# How a jitter-limited converter responds to changes

At each **Predict**, decide on the sign and rough size of the effect before reading on.

## The model

A time-interleaved 8-bit receiver converter samples $x(t)=A\sin(\omega t+\varphi)$, with $\omega=2\pi f$ and $f=$ 28 GHz. Its $M$ slices take samples in turn. We assume 16 slices, each sampling at 8 GHz, so the total rate is $f_s=$ 128 GHz. The slices have equal, frequency-independent gain, no offset and no fixed timing skew.

Sample $n$ is taken at $t_n+\tau_n$, where $t_n=n/f_s$. The timing errors $\tau_n$ have zero mean and are independent of the signal and of one another. Their rms value, the aperture jitter, is assumed to be $s=$ 100 fs.

Powers are mean squares, averaged over the errors and a uniformly distributed phase $\varphi$. Noise is counted from 0 to $f_s/2$ unless a filter is specified.

## The jitter limit

**Predict.** Does a larger amplitude raise the signal further above the jitter noise?

For $\theta=\omega s\ll1$, the sample error is, to first order, the timing error times the slope:

$$e_n=\tau_nA\omega\cos(\omega t_n+\varphi).$$

Independence lets the mean square factorise, giving $P_j=s^2A^2\omega^2/2$. The signal power is $P_s=A^2/2$, so $P_j/P_s=\theta^2$ and, in decibels,

$$\mathrm{SNR}_j=-20\log_{10}(\omega s).$$

The amplitude cancels because the slope grows in proportion to the signal. Our model has $\theta=$ 0.0176 and $\mathrm{SNR}_j=$ 35.09 dB.

To check the linearisation, average $[x(t+\tau)-x(t)]^2$ over phase, which gives $A^2(1-\cos\omega\tau)$. For Gaussian timing errors a second average gives

$$P_j/P_s=2\left(1-e^{-\theta^2/2}\right)=\theta^2\left(1-\theta^2/4+\dots\right).$$

The correction raises $\mathrm{SNR}_j$ by 3.4 × 10⁻⁴ dB.

## Adding quantisation

Let $B$ bits span the range $\pm V$, so the step is $\Delta=V/2^{B-1}$, and write $A=aV$ with $a\le1$. We model the quantisation error as white, uniform over one step and uncorrelated with the signal and the jitter error. Its power is $\Delta^2/12$, so its ratio to the signal power and the total SNR are

$$q=\frac{2}{3a^2\,4^B},\qquad \mathrm{SNR}=-10\log_{10}(\theta^2+q).$$

Our baseline is a full-scale sine, $a=1$. Quantisation alone would allow 49.93 dB, and the total is 34.95 dB. Jitter supplies the fraction $w=\theta^2/(\theta^2+q)=$ 0.968 of the noise.

If a change multiplies $\theta^2$ by $r_j$ and $q$ by $r_q$, the total SNR moves by

$$\delta=-10\log_{10}\left[w\,r_j+(1-w)\,r_q\right].$$

Each change below starts from the baseline.

## Change 1: double the frequency

**Predict.** The input moves to 56 GHz, still below $f_s/2$. How much SNR is lost?

The slope doubles while the signal power stays fixed. The dominant noise quadruples, so expect a loss of nearly $20\log_{10}(2)=$ 6.02 dB.

Indeed, $\mathrm{SNR}_j$ falls by 6.02 dB. With $r_j=4$ and $r_q=1$, the total moves by $\delta=$ -5.92 dB. Doubling $s$ has the same effect, since $f$ and $s$ enter through their product.

## Change 2: halve the amplitude

**Predict.** The signal power drops by 6.02 dB. Does the SNR follow?

The jitter noise shrinks with the signal, while the small quantisation noise stays fixed. Expect a loss well below that of the signal.

With $r_j=1$ and $r_q=4$, the jitter limit is unchanged and $\delta=$ -0.40 dB.

## Change 3: add one bit

**Predict.** The step $\Delta$ halves. How much is gained?

The finer step reduces the minor share of the noise, so expect a small gain.

With $r_j=1$ and $r_q=1/4$, we find $\delta=$ +0.10 dB. Even $B\to\infty$ gives no more than $-10\log_{10}w=$ 0.14 dB.

## Change 4: double the number of slices

**Predict.** Each slice keeps its rate and jitter, so $f_s$ doubles. Does the SNR improve?

Each sample still sees the same slope statistics and timing spread. Neither $\theta$ nor $q$ contains $f_s$, so $\delta=0$.

The noise does spread over a wider band. Independent zero-mean timing errors make the $e_n$ uncorrelated, so their spectrum is flat. An ideal digital low-pass filter with cutoff $W$, where $f<W<f_s/2$, keeps the sine and the fraction $W/(f_s/2)$ of both noises.

For $W=$ 40 GHz, doubling $M$ therefore raises the filtered SNR from 36.99 dB to 40.00 dB, a gain of $10\log_{10}(2)=$ 3.01 dB.

## Change 5: degrade one slice

**Predict.** The jitter of one slice grows by a factor $k=$ 3. Does the whole converter lose $20\log_{10}k=$ 9.54 dB?

That slice supplies one sample in $M$, so expect a smaller loss. Averaging the noise powers over the slices gives

$$r_j=\frac{M-1+k^2}{M},\qquad r_q=1.$$

Here $r_j=$ 1.50, so $\mathrm{SNR}_j$ falls by 1.76 dB and $\delta=$ -1.71 dB.

## Change 6: clean up the clock

**Predict.** How far must $s$ fall before jitter noise equals quantisation noise?

The baseline power ratio is $\theta^2/q=$ 30.4, and jitter power scales as $s^2$. Expect $s$ to fall by the square root of this ratio, 5.52.

Setting $\theta^2=q$ gives

$$s_*=\frac{\sqrt{2/3}}{2\pi f\,a\,2^B},$$

which is 18.1 fs for our model. The total SNR rises by 11.96 dB to 46.92 dB, which lies 3.01 dB below the quantisation limit. Each further bit, or each doubling of the input frequency, halves $s_*$.

The plot below shows the total SNR against $s$ for a full-scale sine at $f=$ 28 GHz, with 8 bits and with one bit more. At the baseline of 100 fs both curves lie close to the jitter limit, so the extra bit hardly helps. Below $s_*$, where the jitter limit crosses the 8-bit quantisation limit, the 8-bit curve levels off towards 49.93 dB and the gain from the extra bit approaches 6.02 dB.

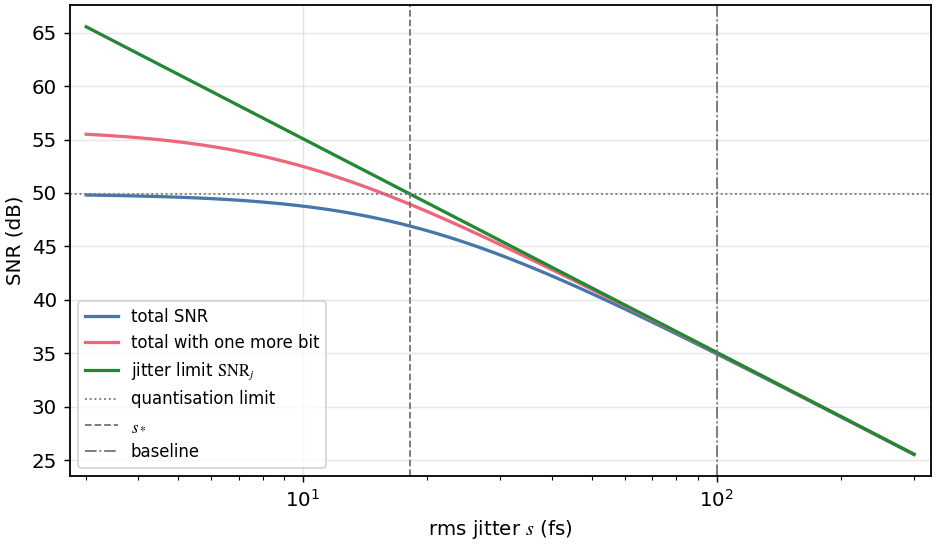

